An energy interval can carry the strength of an interaction even when neither of its levels shows that strength at zero field. The hyperfine interaction in the s states of hydrogen is an example. It separates the $F=1$ levels from the $F=0$ level by an interval $A$ (here in frequency units), and $A$ can be found without ever exciting a transition to or from the lowest level.

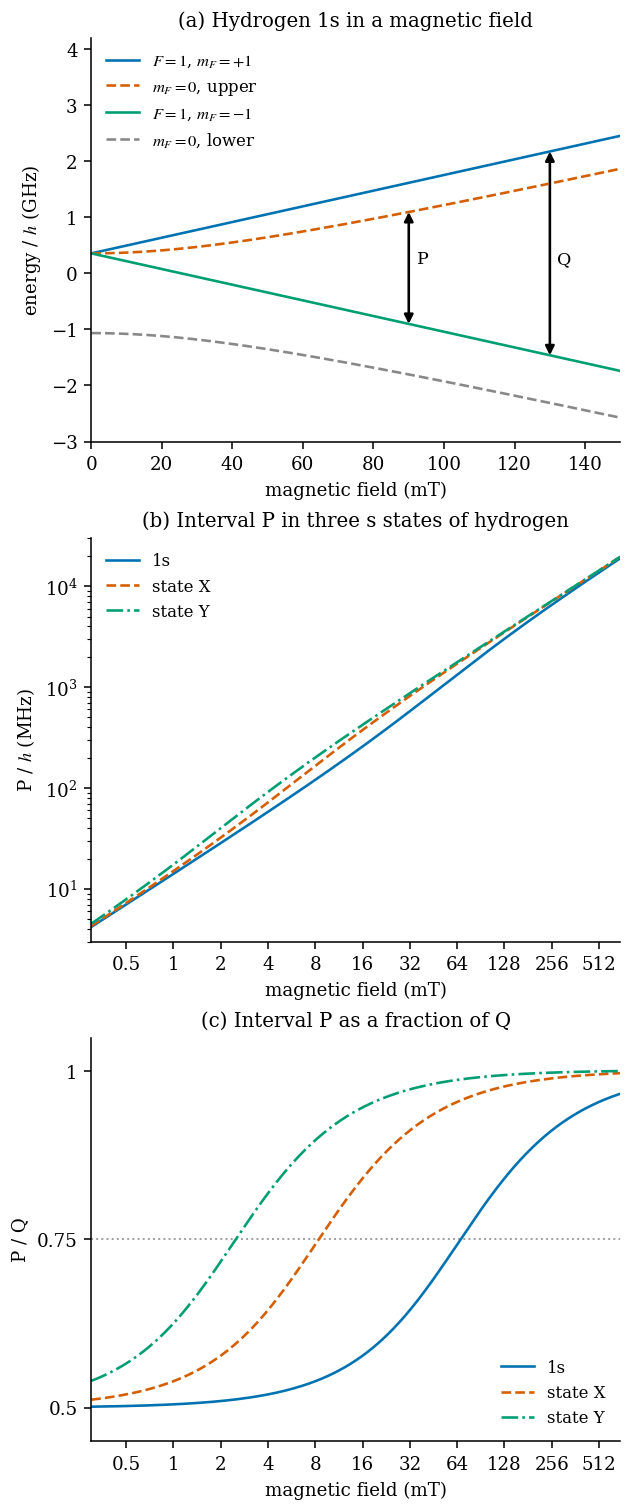

In panel (a), both arrows end on levels that start from the same point at the left edge. The grey level, which lies $A$ below that point, is touched by neither. Interval Q joins the two straight lines, whose states stay pure at every field, so it measures only the field: $Q=\beta B$, with $\beta=28.0$ MHz/mT for an electron with $g=2$. Interval P ends on the upper dashed level, and that level is curved. The field mixes it with the grey level, the only other state with $m_F=0$, and the two repel each other. How soon the curvature sets in depends on how far apart they were to begin with. This is how $A$ enters P:

$$\frac{P}{Q}=\frac12+\frac{\sqrt{1+x^2}-1}{2x},\qquad x=\frac{\beta B}{A}.$$

The formula leaves out the proton's own magnetic moment, which is included in the curves but changes the ratio by less than 0.2%.

The two limits of panel (c) are the same for every $A$: the ratio tends to one half in a weak field and to one in a strong field. This is also why the curves of panel (b) draw together at both ends. A strong field does not erase $A$: by the formula, the difference $Q-P$, which is the gap between the two upper levels of panel (a), grows towards $A/2$. But this is an ever smaller fraction of Q, and the ratio shows only the fraction. In panel (c), $A$ is therefore best read from the crossover between the limits. Since $B$ and $A$ occur only as a quotient, a change of $A$ leaves the form of the curve alone and, on a logarithmic field axis, slides it sideways. One point on each curve is then enough to fix $A$, and the dotted line marks a convenient one. Setting $P/Q=\tfrac34$ gives $\sqrt{1+x^2}=1+x/2$, hence $x=\tfrac43$ and

$$A=\tfrac34\,\beta B_{3/4}=(21.0\ \text{MHz/mT})\,B_{3/4},$$

where $B_{3/4}$ is the field at the crossing.

Try this first on the blue curve, where the answer can be checked. Read its crossing with the dotted line and multiply by 21.0 MHz/mT. The result, about 1.4 GHz, is the distance at the left edge of panel (a) between the grey level and the point where the other three meet.

Now take the two unnamed states. The hyperfine interaction in an s state acts through the electron density at the nucleus, which for hydrogen orbitals falls as $1/n^3$, with $n$ the principal quantum number. The crossing field must fall by the same factor. Each labelled tick on the axis of panel (c) doubles the field, so a curve displaced from 1s by $N$ ticks to the left belongs to

$$2^N=n^3,\qquad n=2^{N/3}.$$

Along the dotted line, count the ticks from the blue crossing to the orange one. The count is a whole number, and it makes state X the 2s state. For state Y the count is not whole, but the candidates are well separated: 3s requires a displacement of $3\log_2 3\approx4.75$ ticks, 4s one of exactly six. The position of the dash-dotted crossing between its neighbouring ticks decides which it is.

The sideways shift also provides a test that a single reading cannot. If $A$ is the only parameter that distinguishes the states, the displacement between two curves must be the same at every height. Repeat the count at a ratio of 0.6 or 0.9: the same $N$ comes out, within the accuracy of reading. Had the curves differed in steepness as well, no single value of $A$ per state could have described them, and a number taken from the dotted line alone would have had no clear meaning.